# Dyson orbitals and pole strengths of a two-electron atom

## Problem

A nucleus of charge $Z$ binds two electrons in a singlet ground state.

- (a) Derive the Lehmann form of the electron-removal part of the one-particle Green's function, and define the Dyson orbitals.
- (b) Express the Dyson orbitals through the spatial pair function, and prove the sum rule for the pole strengths.
- (c) Approximate the pair function by a product of two 1s functions, and find the best exponent.
- (d) Find the Dyson orbitals of this model and the strength of the main pole.
- (e) Find the shake-up strengths and the shake-off density.
- (f) Find the total weight outside the main pole at large $Z$.
- (g) Find the centroid of the removal spectrum.
- (h) Evaluate the results for Li⁺.

## Premises and conventions

**P1. Hamiltonian.** Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The nucleus is a fixed point charge with $Z\ge 2$, the electrons are nonrelativistic, and the temperature is zero. For two electrons

$$H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r}.$$

The zero of energy is the bare nucleus with the electrons at rest at infinity. The coordinate $x=(\mathbf r,\sigma)$ combines position and spin, and $\int dx$ includes the spin sum. The field operators obey $\{\psi(x),\psi^\dagger(x')\}=\delta(x-x')$.

**P2. Ground state.** The ground state, of energy $E_0$, is a nondegenerate singlet,

$$\Psi_0(x_1,x_2)=\Phi(\mathbf r_1,\mathbf r_2)\,\frac{\alpha(\sigma_1)\beta(\sigma_2)-\beta(\sigma_1)\alpha(\sigma_2)}{\sqrt2}.\tag{1}$$

Here $\alpha$ and $\beta$ are the orthonormal spin functions. The pair function $\Phi$ is symmetric in its two arguments and normalised to 1.

**P3. States of the ion.** Removal of one electron leaves a one-electron ion, whose Hamiltonian is $h$. Its eigenfunctions $\phi_\nu$, with energies $E_\nu^+$, are the hydrogenic functions of charge $Z$. They form a complete orthonormal set, and $\sum_\nu$ means a sum over bound states plus an integral over the continuum. The s states are written $\phi=R(r)/\sqrt{4\pi}$, with $R$ real and $R(0)>0$. The standard solution of the Coulomb problem gives, for bound states with $n=1,2,\dots$ and continuum states with wave number $k>0$,

$$E_n^+=-\frac{Z^2}{2n^2},\qquad R_n(0)^2=\frac{4Z^3}{n^3},\tag{2}$$

$$E_k^+=\frac{k^2}{2},\qquad R_k(0)^2=\frac{4Zk}{1-e^{-2\pi Z/k}}.\tag{3}$$

The continuum normalisation is $\int_0^\infty R_kR_{k'}\,r^2dr=\delta(k-k')$.

**P4. Product model.** From part (c) on, $\Phi$ and $E_0$ in the Lehmann form are replaced by the best product of two identical 1s functions and its variational energy. The ion states remain those of P3. Parts (a) and (b) rest on P1 to P3. Parts (c) to (h) rest on P4 as well, and their results are those of this model.

## Solution

### (a) Lehmann form of the removal part

The time-ordered Green's function and its Fourier transform are defined by

$$G(x,x';t)=-i\langle\Psi_0|T\,\psi(x,t)\,\psi^\dagger(x',0)|\Psi_0\rangle,\qquad G(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}G(t),$$

with $\psi(x,t)=e^{iHt}\psi(x)e^{-iHt}$. The removal part $G^-$ is the contribution of $t<0$. For these times the ordering operator exchanges the two fermion operators and changes the sign:

$$G(x,x';t<0)=i\langle\Psi_0|\psi^\dagger(x')\,e^{iHt}\,\psi(x)\,e^{-iHt}|\Psi_0\rangle.$$

The exponential on the right gives $e^{-iE_0t}$. The state $\psi(x)|\Psi_0\rangle$ contains one electron, so the complete set of ion states $|a\rangle$, spin included, can be inserted next to $e^{iHt}$. This gives

$$G(x,x';t<0)=i\sum_a f_a(x)f_a^*(x')\,e^{-i\varepsilon_at},$$

where

$$f_a(x)=\langle a|\psi(x)|\Psi_0\rangle,\qquad \varepsilon_a=E_0-E_a^+.\tag{4}$$

The amplitude $f_a$ is the **Dyson orbital** of the ion state $a$. In this convention it is not normalised to 1. The energy needed to remove an electron and leave the ion in state $a$ is $-\varepsilon_a$.

With a convergence factor $e^{\eta t}$, $\eta\to0^+$, the time integral of each term is

$$i\int_{-\infty}^0dt\,e^{i(\omega-\varepsilon_a)t+\eta t}=\frac{i}{i(\omega-\varepsilon_a)+\eta}=\frac{1}{\omega-\varepsilon_a-i\eta}.$$

Therefore

$$G^-(x,x';\omega)=\sum_a\frac{f_a(x)f_a^*(x')}{\omega-\varepsilon_a-i\eta}.\tag{5}$$

Each bound ion state contributes a pole. The trace of its residue, $\int|f_a|^2dx$, is its **pole strength**. The continuum of the ion contributes a branch cut.

### (b) Dyson orbitals of a two-electron singlet

**Action of the field operator.** In second quantisation the normalised ground state is

$$|\Psi_0\rangle=\frac{1}{\sqrt2}\int dx_1dx_2\,\Psi_0(x_1,x_2)\,\psi^\dagger(x_1)\psi^\dagger(x_2)|\mathrm{vac}\rangle.$$

Anticommute $\psi(x)$ to the right until it annihilates the vacuum. Two terms arise, and the antisymmetry of $\Psi_0$ makes them equal:

$$\psi(x)|\Psi_0\rangle=\frac{1}{\sqrt2}\int dx'\,[\Psi_0(x,x')-\Psi_0(x',x)]\,\psi^\dagger(x')|\mathrm{vac}\rangle=\sqrt2\int dx'\,\Psi_0(x,x')\,\psi^\dagger(x')|\mathrm{vac}\rangle.$$

Projection on an ion state with spin orbital $\chi_a$ gives

$$f_a(x)=\sqrt2\int dx'\,\chi_a^*(x')\,\Psi_0(x,x').\tag{6}$$

**Spin sum.** Insert (1) into (6). The factor $\sqrt2$ cancels the $1/\sqrt2$ of the singlet. For $\chi_a=\phi_\nu\beta$ the sum over $\sigma'$ selects the first term of the singlet, and for $\chi_a=\phi_\nu\alpha$ it selects the second:

$$f_{\nu\beta}(x)=g_\nu(\mathbf r)\,\alpha(\sigma),\qquad f_{\nu\alpha}(x)=-g_\nu(\mathbf r)\,\beta(\sigma),$$

with

$$\boxed{g_\nu(\mathbf r)=\int d^3r'\,\phi_\nu^*(\mathbf r')\,\Phi(\mathbf r,\mathbf r').}\tag{7}$$

The spatial Dyson orbital is thus the overlap of the pair function with a hydrogenic state of the ion, taken over the coordinates of one electron. The removed electron has the spin opposite to that of the ion.

The two spin states of the ion have the same energy, and $\alpha(\sigma)\alpha(\sigma')+\beta(\sigma)\beta(\sigma')=\delta_{\sigma\sigma'}$. Equation (5) becomes

$$G^-(x,x';\omega)=\delta_{\sigma\sigma'}\sum_\nu\frac{g_\nu(\mathbf r)\,g_\nu^*(\mathbf r')}{\omega-\varepsilon_\nu-i\eta}.\tag{8}$$

All strengths below are counted **per spin direction**. Since the imaginary part of $1/(\omega-\varepsilon-i\eta)$ tends to $\pi\delta(\omega-\varepsilon)$, the removal spectrum for one spin direction is

$$A(\omega)=\frac1\pi\,\mathrm{Im}\int d^3r\,G^-(\mathbf r\sigma,\mathbf r\sigma;\omega)=\sum_\nu S_\nu\,\delta(\omega-\varepsilon_\nu),\qquad S_\nu=\int|g_\nu|^2\,d^3r.$$

For a continuum state $S_\nu$ is a density in $k$, written $dS/dk$ below.

**Sum rule.** Completeness states that $\sum_\nu\phi_\nu^*(\mathbf r_1)\phi_\nu(\mathbf r_2)=\delta(\mathbf r_1-\mathbf r_2)$. Applied to (7), it gives

$$\sum_\nu g_\nu(\mathbf r)\,g_\nu^*(\mathbf r')=\int d^3r''\,\Phi(\mathbf r,\mathbf r'')\,\Phi^*(\mathbf r',\mathbf r''),$$

which is the one-particle density matrix for one spin direction. Set $\mathbf r'=\mathbf r$, integrate, and use the normalisation of $\Phi$:

$$\sum_\nu S_\nu=1.\tag{9}$$

The two spin directions together carry the weight 2, the number of electrons.

The pole that leaves the ion in its 1s state is the **main pole**, of strength $S_1$. Poles that leave it in an excited bound state are **shake-up** satellites. The continuum, in which the second electron is also set free, is the **shake-off** part. By (9) their combined weight is

$$W=W_{\rm up}+W_{\rm off}=1-S_1.\tag{10}$$

### (c) The best product of 1s functions

Take

$$\Phi(\mathbf r_1,\mathbf r_2)=u_\zeta(r_1)\,u_\zeta(r_2),\qquad u_\zeta(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r},\qquad\zeta>0.\tag{11}$$

The radial integrals follow from $\int_0^\infty r^me^{-br}dr=m!/b^{m+1}$. The radial probability density is $4\zeta^3r^2e^{-2\zeta r}$, and its integral is 1.

**One-electron terms.** Because $|\nabla u_\zeta|=\zeta u_\zeta$, the kinetic energy is $\frac12\int|\nabla u_\zeta|^2d^3r=\zeta^2/2$. Also $\langle1/r\rangle=4\zeta^3/(2\zeta)^2=\zeta$. Hence

$$\langle u_\zeta|h|u_\zeta\rangle=\frac{\zeta^2}{2}-Z\zeta.\tag{12}$$

**Repulsion.** By Gauss's law, a spherical shell of charge acts outside itself like a point charge at the centre and produces a constant potential inside. The potential energy of one electron in the cloud of the other is therefore

$$V(r)=\frac1r\int_0^r4\zeta^3r'^2e^{-2\zeta r'}dr'+\int_r^\infty4\zeta^3r'e^{-2\zeta r'}dr'=\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$

Its average over the radial density is

$$U=4\zeta^3\left[\frac{1}{(2\zeta)^2}-\frac{2\zeta}{(4\zeta)^3}-\frac{1}{(4\zeta)^2}\right]=\zeta-\frac\zeta8-\frac\zeta4=\frac58\,\zeta.$$

**Minimum.** The energy is twice (12) plus $U$:

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\,\zeta.$$

The derivative $2\zeta-2Z+5/8$ vanishes at one point, and the second derivative is positive. With the screening constant $d$, the minimum is

$$\zeta=Z-d,\qquad d=\frac{5}{16},\qquad E_0=-\zeta^2.\tag{13}$$

The ratio $\zeta/Z=1-d/Z$ increases with $Z$ and exceeds $1/\sqrt2$ at $Z=2$. Thus $E_0<-Z^2/2$ throughout the range of P1, and the model atom is bound against the loss of an electron. By (2), (3) and (4), its removal spectrum lies at

$$\varepsilon_n=-\zeta^2+\frac{Z^2}{2n^2},\qquad\varepsilon_k=-\zeta^2-\frac{k^2}{2}.\tag{14}$$

### (d) Dyson orbitals and main pole of the model

With the product (11), the integral (7) factorises:

$$g_\nu(\mathbf r)=c_\nu\,u_\zeta(r),\qquad c_\nu=\langle\phi_\nu|u_\zeta\rangle,\qquad S_\nu=|c_\nu|^2.\tag{15}$$

Every Dyson orbital of the model is a multiple of the same function $u_\zeta$. Since $u_\zeta$ is spherical, the orthogonality of the spherical harmonics makes $c_\nu$ vanish for every ion state with $l\neq0$. The s states therefore carry the whole weight.

The ground state of the ion is $\phi_{1s}=u_Z$, so

$$c_1=\frac{(Z\zeta)^{3/2}}{\pi}\,4\pi\int_0^\infty r^2e^{-(Z+\zeta)r}dr=\frac{8(Z\zeta)^{3/2}}{(Z+\zeta)^3}.$$

The Dyson orbital of the main pole is $g_1=c_1u_\zeta$, and its strength is

$$\boxed{S_1=\frac{64\,(Z\zeta)^3}{(Z+\zeta)^6},\qquad\zeta=Z-\frac{5}{16}.}\tag{16}$$

The identity $4Z\zeta=(Z+\zeta)^2-(Z-\zeta)^2$ turns this into

$$S_1=(1-\lambda^2)^3,\qquad\lambda=\frac{Z-\zeta}{Z+\zeta}=\frac{d}{2Z-d}.\tag{17}$$

Since $0<\lambda<1$, the strength lies strictly between 0 and 1.

The density matrix of the product function is $u_\zeta(r)u_\zeta(r')$, so the orbital $u_\zeta$ has occupation 1 for each spin direction. The main pole nevertheless has a strength below 1. The reason is contained in (15): the remaining electron is left in the screened orbital $u_\zeta$, which is not an eigenstate of the ion, and the unit occupation is shared among the ion states in which $u_\zeta$ is expanded.

### (e) Shake-up and shake-off

One Laplace transform gives the overlaps with all s states, bound and free. Write the ion energy as $-\kappa^2/2$, with $\kappa=Z/n$ for a bound state and $\kappa=ik$ in the continuum. The function $y(r)=rR(r)/R(0)$ satisfies the radial Schrödinger equation, which after multiplication by $r$ reads

$$r\,y''+2Zy-\kappa^2r\,y=0,\qquad y(0)=0,\quad y'(0)=1.$$

Define

$$J(p)=\int_0^\infty y(r)\,e^{-pr}dr.$$

The integral converges and is analytic for $p>0$, because $y$ is bounded. The transform of $y''$ is $p^2J-1$, and multiplication by $r$ corresponds to $-d/dp$. The radial equation becomes $-(p^2J)'+2ZJ+\kappa^2J'=0$, or

$$J'(p)=-\frac{2(p-Z)}{p^2-\kappa^2}\,J(p).\tag{18}$$

In partial fractions,

$$\frac{J'}{J}=-\frac{2p}{p^2-\kappa^2}+\frac Z\kappa\left(\frac{1}{p-\kappa}-\frac{1}{p+\kappa}\right).$$

The behaviour $y\simeq r$ at small $r$ requires $p^2J\to1$ as $p\to\infty$, which fixes the constant of integration. For $p>|\kappa|$,

$$J(p)=\frac{1}{p^2-\kappa^2}\left(\frac{p-\kappa}{p+\kappa}\right)^{Z/\kappa}.$$

For a bound state the exponent is the integer $n$. In the continuum, $(p-ik)/(p+ik)=\exp[-2i\arctan(k/p)]$. The two cases are

$$J_n(p)=\frac{(p-Z/n)^{n-1}}{(p+Z/n)^{n+1}},\qquad J_k(p)=\frac{\exp[-(2Z/k)\arctan(k/p)]}{p^2+k^2}.\tag{19}$$

Both expressions are analytic for $p>0$, so they equal the transform on that whole range.

The radial part of $u_\zeta$ is $2\zeta^{3/2}e^{-\zeta r}$. The overlap contains one more power of $r$ than $J$ does, so it is a derivative of $J$. With (18) and $\zeta-Z=-d$,

$$c_\nu=2\zeta^{3/2}R_\nu(0)\int_0^\infty r\,y\,e^{-\zeta r}dr=-2\zeta^{3/2}R_\nu(0)\,J'(\zeta)=-\frac{4d\,\zeta^{3/2}R_\nu(0)\,J(\zeta)}{\zeta^2-\kappa^2}.\tag{20}$$

**Bound states.** Insert (2) and $J_n$ into (20):

$$c_n=-8d\left(\frac{Z\zeta}{n}\right)^{3/2}\frac{(\zeta-Z/n)^{n-2}}{(\zeta+Z/n)^{n+2}}.$$

Squaring, and clearing the fractions $Z/n$, gives

$$S_n=64\,d^2\,(Z\zeta)^3\,n^5\,\frac{(n\zeta-Z)^{2n-4}}{(n\zeta+Z)^{2n+4}}.\tag{21}$$

For $n=1$ the factor $(\zeta-Z)^{-2}$ cancels $d^2$, and (16) is recovered. For large $n$ the ratio $[(n\zeta-Z)/(n\zeta+Z)]^{2n}$ tends to $e^{-4Z/\zeta}$, so

$$S_n\simeq\frac{B}{n^3},\qquad B=\frac{64\,d^2Z^3}{\zeta^5}\,e^{-4Z/\zeta}.\tag{22}$$

The shake-up weight is the convergent series $W_{\rm up}=\sum_{n\ge2}S_n$.

**Continuum.** Insert (3) and $J_k$ into (20), with $\zeta^2-\kappa^2=\zeta^2+k^2$, and square:

$$\frac{dS}{dk}=\frac{64\,d^2Z\zeta^3\,k}{1-e^{-2\pi Z/k}}\;\frac{\exp[-(4Z/k)\arctan(k/\zeta)]}{(\zeta^2+k^2)^4}.\tag{23}$$

The shake-off weight $W_{\rm off}$ is the integral of (23) over $0<k<\infty$.

Every shake-up strength and the shake-off density contain the factor $d^2$. If the repulsion is removed from $H$, the minimum in (c) moves to $\zeta=Z$. Then $d=0$, the satellites vanish, and the main pole has strength 1.

### (f) Weight outside the main pole at large $Z$

By (10) and (17), the combined weight follows without summing (21) or integrating (23):

$$W=1-(1-\lambda^2)^3=3\lambda^2-3\lambda^4+\lambda^6.\tag{24}$$

The screening constant does not depend on $Z$, so $d/Z$ is the expansion parameter:

$$\lambda^2=\frac{d^2}{4Z^2}\left(1-\frac{d}{2Z}\right)^{-2}=\frac{d^2}{4Z^2}\left[1+\frac dZ+O(Z^{-2})\right].$$

The terms in $\lambda^4$ and $\lambda^6$ are of order $Z^{-4}$ and $Z^{-6}$. Hence

$$W=\frac34\left(\frac dZ\right)^2\left[1+\frac dZ+O(Z^{-2})\right],\tag{25}$$

and the shake-up plus shake-off weight of the product model behaves as

$$\boxed{W\simeq\frac34\left(\frac{5}{16Z}\right)^2\qquad(Z\to\infty).}\tag{26}$$

**Second derivation of the factor 3/4.** By (15) and completeness, $W$ is the squared norm of the part of $u_\zeta$ orthogonal to $u_Z$. To first order in $d/Z$,

$$u_\zeta\simeq u_Z-d\,\frac{\partial u_Z}{\partial Z}=u_Z+d\left(r-\frac{3}{2Z}\right)u_Z.$$

In the state $u_Z$ the moments are $\langle r\rangle=3/(2Z)$ and $\langle r^2\rangle=3/Z^2$. The first of these shows that the correction is orthogonal to $u_Z$. Its squared norm is

$$d^2\left(\langle r^2\rangle-\langle r\rangle^2\right)=d^2\left(\frac{3}{Z^2}-\frac{9}{4Z^2}\right)=\frac34\,\frac{d^2}{Z^2},$$

in agreement with (26).

### (g) Centroid of the removal spectrum

The $S_\nu$ are the weights of $u_\zeta$ in the eigenbasis of $h$. The spectral theorem and (12) therefore give the mean energy of the ion left behind:

$$\sum_\nu S_\nu E_\nu^+=\langle u_\zeta|h|u_\zeta\rangle=\frac{\zeta^2}{2}-Z\zeta=-\frac{Z^2}{2}+\frac{d^2}{2}.$$

Subtract $E_1^+=-Z^2/2$, using (9):

$$\sum_\nu S_\nu\,(E_\nu^+-E_1^+)=\frac{d^2}{2}.\tag{27}$$

Since $\varepsilon_\nu=E_0-E_\nu^+$ and $E_0=2\langle u_\zeta|h|u_\zeta\rangle+U$, the centroid is

$$\bar\varepsilon=\sum_\nu S_\nu\,\varepsilon_\nu=\langle u_\zeta|h|u_\zeta\rangle+U=\varepsilon_1-\frac{d^2}{2}.\tag{28}$$

Thus $-\bar\varepsilon$ is the energy needed to remove one electron while the other is held fixed in $u_\zeta$. The main pole lies above the centroid by the relaxation energy $d^2/2$, which is independent of $Z$.

### (h) Numerical illustration: Li⁺

For Li⁺ the nuclear charge is $Z=$ 3, and the ion left behind is Li²⁺. Equation (13) gives $\zeta=$ 2.6875 and $E_0=$ -7.2227 hartree. Energies are converted with 1 hartree = 27.211 eV.

From (17), $\lambda=$ 0.05495. The Dyson orbital of the main pole is $c_1u_\zeta$ with $c_1=$ 0.99547, and (16) gives $S_1=$ 0.990970. By (10), the weight outside the main pole is $W=$ 0.009030.

The table lists the removal energies from (14) and the weights from (16), (21) and (23). The series is summed term by term up to $n=50$ and continued with (22). The continuum is integrated numerically.

| State of Li²⁺ | Removal energy $-\varepsilon$ (eV) | Weight per spin direction |
|---|---|---|
| 1s (main pole) | 74.1 | 0.990970 |
| 2s | 165.9 | 0.004331 |
| 3s | 182.9 | 0.000743 |
| 4s | 188.9 | 0.000265 |
| all $n$s with $n\ge5$ | 191.6 to 196.5 | 0.000365 |
| continuum | above 196.5 | 0.003326 |

**Sum rule.** The shake-up weight is $W_{\rm up}=$ 0.005704 and the shake-off weight is $W_{\rm off}=$ 0.003326. Their sum, 0.009030, agrees with $1-S_1$, as (10) requires.

**First moment.** Weighting each channel with the excitation energy of the ion gives 1.329 eV. This agrees with the relaxation energy of (27), $d^2/2=$ 1.329 eV. The centroid (28) corresponds to a removal energy of 75.4 eV.

**Large-$Z$ form.** Equation (26) gives 0.00814. The factor $1+d/Z$ of (25) raises this to 0.00899, to be compared with 0.00903 from the closed form (24).

The closed form (24) is compared with the large-$Z$ forms (25) and (26) in the figure, which shows $Z^2W$ against $Z$ with $d=5/16$. The closed form approaches the constant $3d^2/4=$ 0.0732 of (26) slowly from above. At $Z=2$ the leading term is too small by 14 %, and the factor $1+d/Z$ reduces this error to 1.0 %.

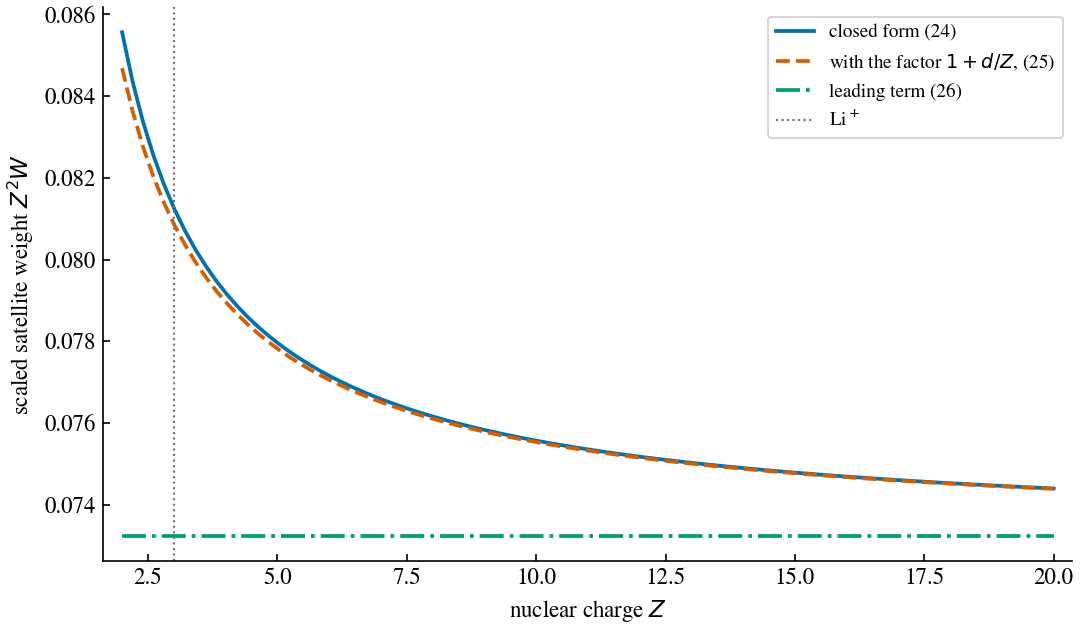

**Result.** In the product model, the main pole of Li⁺ lies at a removal energy of 74.1 eV and has the strength **0.991** per spin direction. The remaining 0.90 % of the removal weight consists of 0.57 % shake-up and 0.33 % shake-off.